\section{Cutoff slope and bcc--fcc energy difference from unequal plane-wave counts}

Model aluminium cells, fcc and bcc, hold one atom in an assumed volume $\Omega=16.4$~\AA$^3$. At wavevector $\mathbf k$ the basis contains the $N_{\mathbf k}$ plane waves with $\hbar^2|\mathbf k+\mathbf G|^2/2m\le E_{\rm cut}$. Dividing the volume of this sphere by $(2\pi)^3/\Omega$ gives the ideal count
\begin{equation}
N_0(E_{\rm cut})=\frac{\Omega\,(2mE_{\rm cut})^{3/2}}{6\pi^2\hbar^3}.
\end{equation}

Each mesh has two special points, A with weight $w_A=1/4$ and B with weight $w_B=3/4$. In units of $2\pi/a$ they are $(\frac14,\frac14,\frac14)$ and $(\frac34,\frac14,\frac14)$ for fcc, where $a^3=4\Omega$, and $(\frac12,\frac12,\frac12)$ and $(0,0,\frac12)$ for bcc, where $a^3=2\Omega$. The mean count $N$ is defined by $\ln N=\sum_{\mathbf k}w_{\mathbf k}\ln N_{\mathbf k}$.

\paragraph{Data.} The energies $E$ per atom, measured from a common zero, are made for this exercise and rounded to 1~meV. The counts follow from the lattices.

\begin{center}
\begin{tabular}{lccccc}
cell & $E_{\rm cut}$ (eV) & $N_A$ & $N_B$ & $N$ & $E$ (meV)\\ \hline
fcc & 190 & 98 & 97 & 97.25 & $43$\\
fcc & 204 & 107 & 108 & 107.75 & $14$\\
fcc & 218 & 123 & 119 & 119.99 & $-14$\\
bcc & 190 & 104 & 96 & 97.94 & $135$\\
bcc & 204 & 104 & 108 & 106.99 & $113$\\
bcc & 218 & 140 & 116 & 121.58 & $77$
\end{tabular}
\end{center}

The energy errors are independent, with zero mean and an assumed standard deviation $\sigma=1$~meV, rounding included. Find the slope $D=dE/d\ln E_{\rm cut}$ and the difference $\Delta=E_{\rm bcc}-E_{\rm fcc}$ at $E_{\rm ref}=204$~eV.

\paragraph{Model.} Let the sampled energy be $\sum_{\mathbf k}w_{\mathbf k}e_{\mathbf k}$, each $e_{\mathbf k}$ being linear in $\ln N_{\mathbf k}$ with one slope for all points, cutoffs and both structures. The energy is then linear in $\ln N$. Since $N_0\propto E_{\rm cut}^{3/2}$, that slope is $2D/3$. Referring a run to the ideal count gives the Francis--Payne correction
\begin{equation}
E_{\rm corr}=E+\tfrac23 D\ln\frac{N_0}{N}.
\end{equation}
With $N_0$ taken at $E_{\rm ref}$, run $i$ of structure $s$ obeys
\begin{equation}
E_i=E_s+Dx_i,\qquad x_i=\tfrac23\ln\frac{N_i}{N_0(E_{\rm ref})}.
\end{equation}
The intercept $E_s$ retains the sampling error of its mesh.

\paragraph{Inversion.} Let bars denote means over the three runs of a structure, and let $d_i=x_i-\bar x_s$ and $S=\sum_i d_i^2$, summed over all six runs. Least squares gives
\begin{equation}
\hat D=\frac1S\sum_i d_iE_i,\qquad
\hat E_s=\bar E_s-\hat D\bar x_s .
\end{equation}
Hence $\hat D=-405$~meV, $\hat E_{\rm fcc}=12.9$~meV, $\hat E_{\rm bcc}=108.1$~meV and $\hat\Delta=95.2$~meV.

\paragraph{Errors.} Because $\hat D$ is linear in the data, its variance is $\sigma^2\sum_i d_i^2/S^2$. The $d_i$ sum to zero within each structure, so $\hat D$ is uncorrelated with $\bar E_s$. Therefore
\begin{equation}
\sigma_D^2=\frac{\sigma^2}{S},\qquad
\sigma_\Delta^2=\sigma^2\left[\frac23+\frac{(\bar x_{\rm bcc}-\bar x_{\rm fcc})^2}{S}\right],
\end{equation}
which gives $\sigma_D=7.0$~meV and $\sigma_\Delta=0.82$~meV. The squared residuals sum to $2.87\,\sigma^2$; their expectation is $3\sigma^2$, for six data and three parameters.

The energy $E$ per atom is plotted against $x=\frac23\ln[N/N_0(E_{\rm ref})]$ for the six runs, together with the fitted lines $\hat E_s+\hat Dx$, at fixed $\Omega=16.4$~\AA$^3$ and $E_{\rm ref}=204$~eV. The data of each structure lie close to its line. The two lines share the slope $\hat D$, and their vertical separation is $\hat\Delta$.

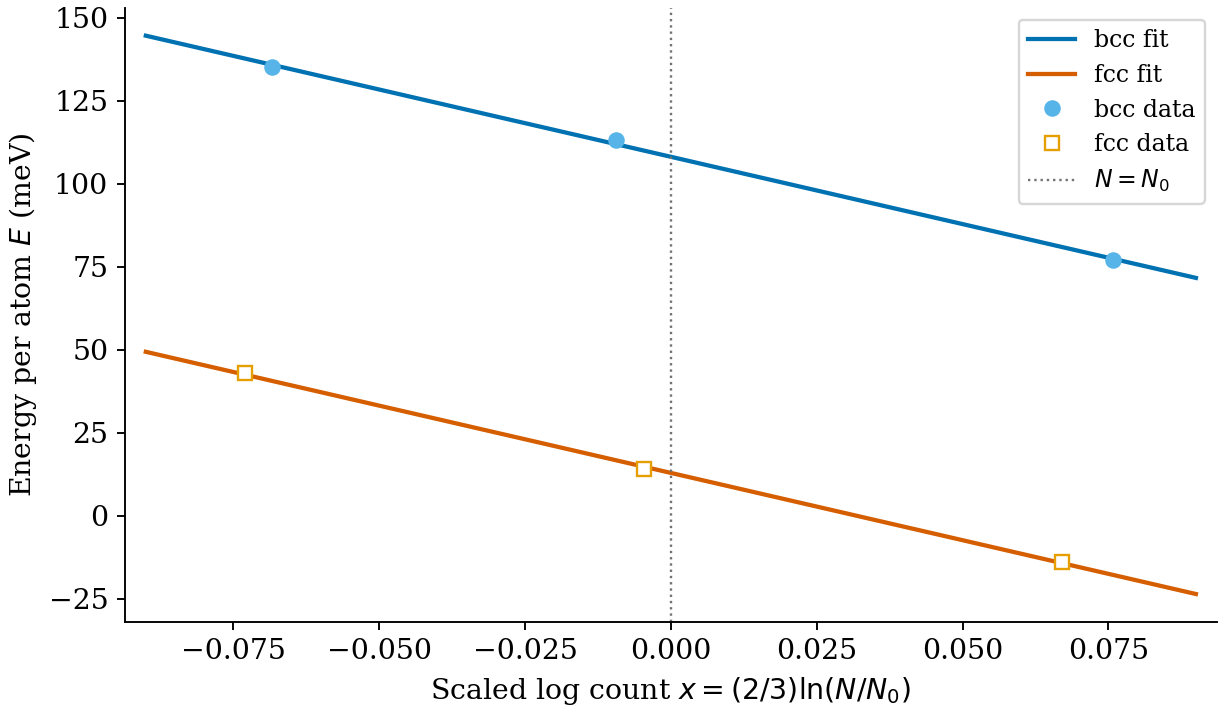

\paragraph{Effect of the correction.} At equal cutoff the corrected bcc--fcc difference is the raw one minus $\hat D(x_{\rm bcc}-x_{\rm fcc})$. Across the three cutoffs, the range of the differences falls from 8.0~meV to 3.2~meV.